Centre-high pressure under a rigid coupon on a nearly incompressible bonded pad

1. Premises and conventions

A circular coupon of radius R is pressed into an elastic pad of thickness h. The coupon's lower face is flat and rigid, its load acts along the axis, and it does not tilt. There is no retaining ring. The pad is a homogeneous, isotropic, linearly elastic sheet with shear modulus G and bulk modulus K, and it extends beyond the coupon by many thicknesses. Its lower face is bonded to a rigid flat platen. Its upper face is flat before loading, touches the coupon everywhere under it and carries no shear stress. Inertia and weight are left out of the model.

Cylindrical coordinates are used, with r measured from the axis and z upward from the bonded face, so that 0 ≤ z ≤ h. The radial displacement is u(r,z) and the vertical displacement is w(r,z). The coupon moves down by δ > 0. Contact pressure p is positive in compression. Pressures are those added by the load; the ambient pressure is the zero.

The boundary conditions under the coupon are

u = 0 and w = 0 at z = 0,
w = −δ and G(∂u/∂z + ∂w/∂r) = 0 at z = h.

Because the coupon is flat, ∂w/∂r = 0 at z = h. The shear condition therefore reduces to ∂u/∂z = 0 there.

Two lengths govern the result besides h. One is R. The other is

L = h √(K/(3G)),

whose meaning follows from the derivation. Let ℓ be the smaller of R and L. The pad is thin and nearly incompressible in the sense that h ≪ ℓ. This contains two conditions: h ≪ R, and h ≪ L, which is the same as K ≫ G.

2. Reduction to a thin layer

The dilatation is

e = (1/r) ∂(ru)/∂r + ∂w/∂z.

Define P = −Ke. Hooke's law then gives the vertical normal stress as

σzz = −P + 2G(∂w/∂z − e/3),

and the two equilibrium equations are

[1 + (G/K)/3] ∂P/∂r = G{∂²u/∂z² + ∂/∂r[(1/r) ∂(ru)/∂r]},
[1 + (G/K)/3] ∂P/∂z = G{∂²w/∂z² + (1/r) ∂(r ∂w/∂r)/∂r}.

The orders of magnitude follow from the lengths. Vertical displacements are of order δ and vary over h. Lateral variation takes place over ℓ. The volume displaced by the coupon can leave sideways with u of order δℓ/h. The radial equation then makes P of order Gδℓ²/h³. Four simplifications follow.

(a) In the radial equation, the lateral derivatives of u are smaller than ∂²u/∂z² by a factor of order (h/ℓ)².

(b) In the vertical equation, the right side is of order Gδ/h². Across the thickness P therefore changes by an amount of order Gδ/h, which is smaller than P by a factor of order (h/ℓ)².

(c) The contact pressure is p = −σzz at z = h. It differs from P by 2G(∂w/∂z − e/3). The first part is of order Gδ/h, again smaller than P by a factor of order (h/ℓ)². The second part is of order (G/K)P.

(d) By the definition of L, G/K = h²/(3L²). Since ℓ ≤ L, terms of relative order G/K are also at most of order (h/ℓ)².

To leading order P is thus independent of z and equal to the contact pressure p(r). The radial equation becomes

G ∂²u/∂z² = dp/dr.

3. Lateral displacement of the pad

The right side does not depend on z. One integration, with ∂u/∂z = 0 at z = h, gives

∂u/∂z = −(1/G)(dp/dr)(h − z).

A second integration, with u = 0 at z = 0, gives

u = −(1/G)(dp/dr)(hz − z²/2).

Material moves outward where the pressure falls outward. The volume displaced through a unit length of a circle of radius r is

Q(r) = ∫₀ʰ u dz = −(1/G)(dp/dr)(h³/2 − h³/6) = −(h³/(3G)) dp/dr.

4. Volume balance and the pressure equation

Integrate the dilatation over the thickness. The radial part gives the divergence of Q, and the vertical part gives w(h) − w(0) = −δ. On the other side, e = −p/K integrates to −hp/K. Hence

(1/r) d(rQ)/dr − δ = −hp/K.

In words, the volume δ removed per unit area is shared between outflow and compression of the pad. Inserting Q gives

(h³/(3G)) (1/r) d/dr(r dp/dr) − hp/K = −δ.

Multiply by 3G/h³ and define the plateau pressure

p∞ = Kδ/h.

Since 3G/(Kh²) = 1/L², the equation becomes

(1/r) d/dr(r dp/dr) − p/L² = −p∞/L².

The length L is therefore the distance over which lateral flow and volume compression compete.

5. Conditions at the axis and at the rim

A particular solution is p = p∞. The homogeneous equation is the modified Bessel equation of order zero in r/L, so

p = p∞ + A I₀(r/L) + B K₀(r/L).

Near the axis K₀(r/L) behaves as −ln(r/L). It would make 2πrQ tend to a nonzero value at r = 0, which is a point source of volume. The pad has no such source, so B = 0.

Outside the coupon the upper face is free. Its normal stress vanishes, and to leading order the layer pressure there is zero. The volume leaving at r = R is taken up in a rim strip whose width is of order h. The strain in this strip is of order Q(R)/h², and the stress is of order

GQ(R)/h² = (h/3)|dp/dr| at r = R.

Since dp/dr is of order p/ℓ, the rim stress is smaller than the pressure scale under the coupon by a factor of order h/ℓ. At leading order the rim condition is

p(R) = 0.

The local stress field of the coupon's corner lies within the rim strip and is not resolved here. The profile below applies at distances from the rim that are large compared with h, and its corrections are at most of order h/ℓ times the pressure scale under the coupon.

6. The pressure profile

The rim condition gives A = −p∞/I₀(R/L), and therefore

p(r) = p∞ [1 − I₀(r/L)/I₀(R/L)], p∞ = Kδ/h.

Its slope is

dp/dr = −p∞ I₁(r/L)/[L I₀(R/L)].

For r > 0 the function I₁(r/L) is positive, so the pressure falls steadily from the axis to the rim. The centre pressure is p(0) = p∞[1 − 1/I₀(R/L)], which is less than p∞.

When the load is prescribed, the mean pressure pm is a more useful scale than p∞. Write a = R/L and s = r/R. The area average is

pm = (2/R²) ∫₀ᴿ p r dr = p∞ [1 − 2I₁(a)/(a I₀(a))],

where d[x I₁(x)]/dx = x I₀(x) has been used. The recurrence I₀(a) − I₂(a) = 2I₁(a)/a turns this into

pm = p∞ I₂(a)/I₀(a).

Dividing the profile by its mean gives

p/pm = [I₀(a) − I₀(as)]/I₂(a).

The displacement that carries a given mean pressure is

δ = (h pm/K) I₀(a)/I₂(a).

7. The limit L ≫ R

For small a the series of the Bessel functions are

I₀(a) = 1 + a²/4 + a⁴/64 + …,
I₂(a) = a²/8 + a⁴/96 + ….

The numerator of p/pm is then

I₀(a) − I₀(as) = (a²/4)(1 − s²) + (a⁴/64)(1 − s⁴) + ….

Factor out 1 − s² and divide by I₂(a):

p/pm = 2(1 − s²)[1 + (a²/16)(1 + s²) − a²/12 + …]
= 2(1 − s²)[1 − (a²/48)(1 − 3·s²) + …].

As a tends to zero,

p(r) = 2pm(1 − r²/R²).

The centre pressure is twice the mean. The local pressure equals the mean at r = R/√2. The share of the load carried inside a circle of radius sR is

∫₀ˢ 4x(1 − x²) dx = s²(2 − s²),

so the inner half of the area, s² = 1/2, carries 3/4 of the load.

The first correction has zero area average, because with y = s²

∫₀¹ (1 − y)(1 − 3y) dy = 1 − 2 + 1 = 0.

It therefore moves load outward without changing the total. The factor 1 − 3·s² lies between −2 and 1, so the magnitude of the relative correction at order a² is at most a²/24.

The displacement has its own limit. From pm = p∞ I₂(a)/I₀(a), the leading term is p∞a²/8. With p∞ = Kδ/h and a² = 3GR²/(Kh²) this is

pm = 3GR²δ/(8h³).

The bulk modulus has cancelled. In this limit the load is set by the shear needed to move the displaced volume outward, and the force is F = πR²pm = 3πGR⁴δ/(8h³).

8. The centre factor for any ratio R/L

The centre-to-mean ratio is p(0)/pm = [I₀(a) − 1]/I₂(a). With x = a²/4 the two series are

I₀(a) − 1 = Σ xᵏ/(k!)²,
2I₂(a) = Σ 2xᵏ/[(k − 1)!(k + 1)!],

both summed from k = 1. The ratio of a term in the first series to the matching term in the second is (k + 1)/(2k). It equals 1 for k = 1 and is smaller than 1 for k > 1. Hence p(0) < 2pm for every a > 0. Since p decreases outward, p(0) is also larger than its area average. Together,

1 < p(0)/pm < 2.

The upper bound is approached for R ≪ L. For R ≫ L, I₀(a)/I₂(a) tends to 1, so p(0)/pm tends to 1. The pressure is then close to p∞ over the interior and falls to zero in a rim zone whose width is of order L.

R/L is varied from 0.1 to 100 in the plot of the centre-to-mean ratio p(0)/pm, which depends on no other parameter. The ratio is still 1.96 at R = L, close to the parabolic limit, and has fallen to 1.23 at R = 10L, on its way to the uniform-pressure value 1.

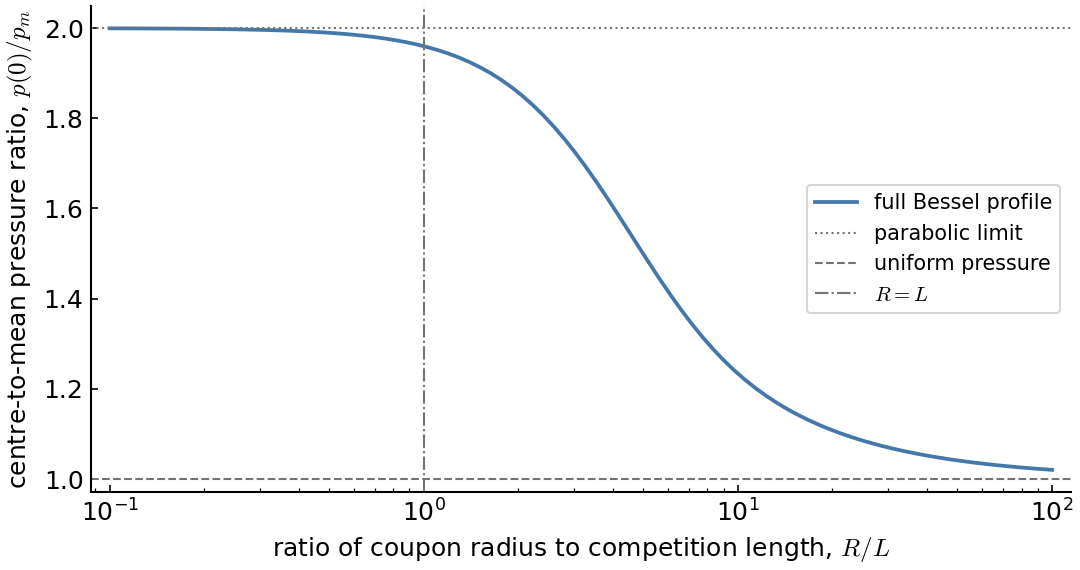

The condition L ≫ R can be written with Poisson's ratio ν. From 1 − 2ν = 1/(K/G + 1/3) and K/G = 3L²/h²,

1 − 2ν = 3h²/(9L² + h²).

For L ≫ h this is h²/(3L²) to leading order. The parabolic limit thus requires 1 − 2ν ≪ h²/(3R²). A Poisson's ratio near 1/2 is not sufficient by itself: the allowed distance from 1/2 shrinks as the square of h/R.

9. Energy balance

The work of the load provides a second route to the relation between force and displacement. Multiply the volume balance by 2πrp and integrate from 0 to R. The outflow term is integrated by parts, and its boundary term vanishes because p(R) = 0 and rQ = 0 at the axis. With F = πR²pm,

Fδ/2 = ∫₀ᴿ 2πr [h³(dp/dr)²/(6G) + (h/2)p²/K] dr.

The first term is the shear energy per unit area, since

(G/2) ∫₀ʰ (∂u/∂z)² dz = (1/(2G))(dp/dr)² ∫₀ʰ (h − z)² dz = h³(dp/dr)²/(6G).

The second is the energy of volume compression. Their sum equals the work done by a load that rises linearly from zero.

10. Numerical illustration: a silicon coupon on a non-porous elastomer sheet

Consider a circular (001) silicon coupon of diameter 25 mm and thickness 0.5 mm, bonded to a rigid flat block. The mean pressure is 30 kPa. The non-porous elastomer is a model sheet with assumed thickness h = 0.5 mm, assumed shear modulus G = 0.5 MPa and assumed bulk modulus K = 2 GPa. The pressures and displacements below are results of this model.

The coupon radius is R = 12.5 mm, and the force is F = 14.7 N. The competition length is

L = h √(K/(3G)) = 18.3 mm,

which gives a = R/L = 0.685. The bound a²/24 on the order-a² correction is 2.0 percent. The full Bessel profile is used for the main values, and the parabola is set beside it.

The displacement is

δ = (h pm/K) I₀(a)/I₂(a) = 138 nm.

The plateau pressure is p∞ = Kδ/h = 552 kPa. The centre pressure is

p(0) = pm [I₀(a) − 1]/I₂(a) = 59.4 kPa,

or 1.98 times the mean. The profile at four radii is:

r = 0: full profile 59.4 kPa; parabola 60 kPa
r = 4 mm: full profile 53.5 kPa; parabola 53.9 kPa
r = 8 mm: full profile 35.5 kPa; parabola 35.4 kPa
r = 10 mm: full profile 21.8 kPa; parabola 21.6 kPa

At each of these radii the two values differ by less than 1/50. In the parabolic profile the pressure passes through its mean at r = R/√2 = 8.84 mm.

Three premises can be tested with the same numbers. First, the largest shear strain given by the layer solution occurs at the bonded face below the rim. It is (h/G)|dp/dr| at r = R, or 0.0098, which is below 1/50 and agrees with the use of linear elasticity. Second, the rim stress scale (h/3)|dp/dr| at r = R is 1.6 kPa, less than 1/10 of the mean pressure. This is the scale of the error made by setting p(R) = 0, so the digits above are those of the leading-order solution.

Third, the silicon itself is compressed. In uniaxial strain along [001] its thickness change at the centre is t p(0)/C₁₁. With the compiled value C₁₁ = 165.64 GPa (Oses 2018) this is 0.18 nm, less than 1/500 of δ. On the rigid block, the coupon's compression therefore leaves the displacement imposed on the pad uniform to within that fraction.

If the removal rate follows Preston's law, with a uniform coefficient and a uniform relative speed, the initial rate is proportional to p. In this model the centre of the coupon is then polished at 1.98 times the area-averaged rate.